# More germanium should erase a gold particle's memory

A gold particle at the tip of a growing germanium wire takes up germanium and can be liquid or crystalline. Follow one such particle around a cooling and heating cycle, calculated with a simple solution model and a nucleation estimate. Throughout, $D_{Ge}$, the chemical potential of germanium above that of its pure crystal, is held at 30 meV.

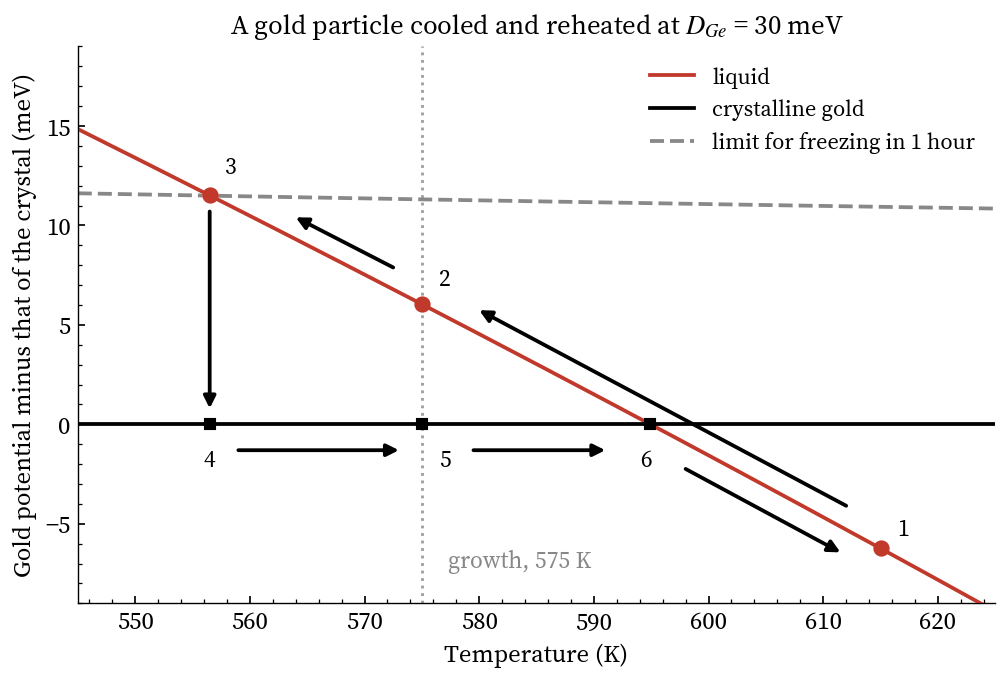

The particle passes the dotted growth line twice: as a liquid at 2, and as a crystal at 5. At 2, gold would already gain by crystallizing, but the red line has not reached the dashed limit, so a nucleus is unlikely to form within an hour. Freezing waits until 3. On the way back, the crystal lasts until 6, where it is assumed to melt without a barrier.

**Prediction: raise $D_{Ge}$ to 60 meV, change nothing else, and the particle will be liquid on both passes.**

The extra germanium acts through the red line. In a liquid with germanium fraction $x$, the two chemical potentials are tied together at fixed temperature:

$$
\Delta D_{Au}=-\frac{x}{1-x}\,\Delta D_{Ge},
$$

for small changes, where $D_{Au}$ is the height of the red line. Over this range $x$ averages about 0.30, so the factor is about 0.43. Raising the germanium potential by 30 meV therefore lowers the red line by about 13 meV. Compare that drop with the height of point 2: the point must end up well below the black line, where the liquid is the stable phase.

The black line stays put because it represents pure crystalline gold. The dashed limit stays too, if the crystal–liquid surface energy and the nucleation site are unchanged.

The red line falls by about 0.3 meV per kelvin, so a drop of 13 meV moves its crossings to the left by roughly

$$
\frac{13\ \text{meV}}{0.3\ \text{meV/K}}\approx 43\ \text{K}.
$$

In the new figure, the particle should stay liquid down to about 514 K, beyond the present left edge. Reheated from there, it should melt near 552 K, before it reaches the growth line. Marker 5 disappears. The loop survives at nearly its old width, but 575 K now lies outside it.

This also suggests an experiment without any heating. Hold a crystalline particle at 5 and raise only the germanium potential. To estimate the increase at which pure gold melts, divide the height of point 2 by the same factor.

Real solid gold may dissolve some germanium, which stabilizes it. With about 3% dissolved, melting at 575 K would need 47 to 51 meV, which 60 meV still exceeds. A stable enough gold–germanium crystal, however, could take the liquid's place. The freezing temperature is less certain than the melting point, since the nucleation barrier varies as the cube of the surface energy. The melting point does not depend on that barrier, and it alone decides whether the reheated particle arrives at 575 K as a liquid.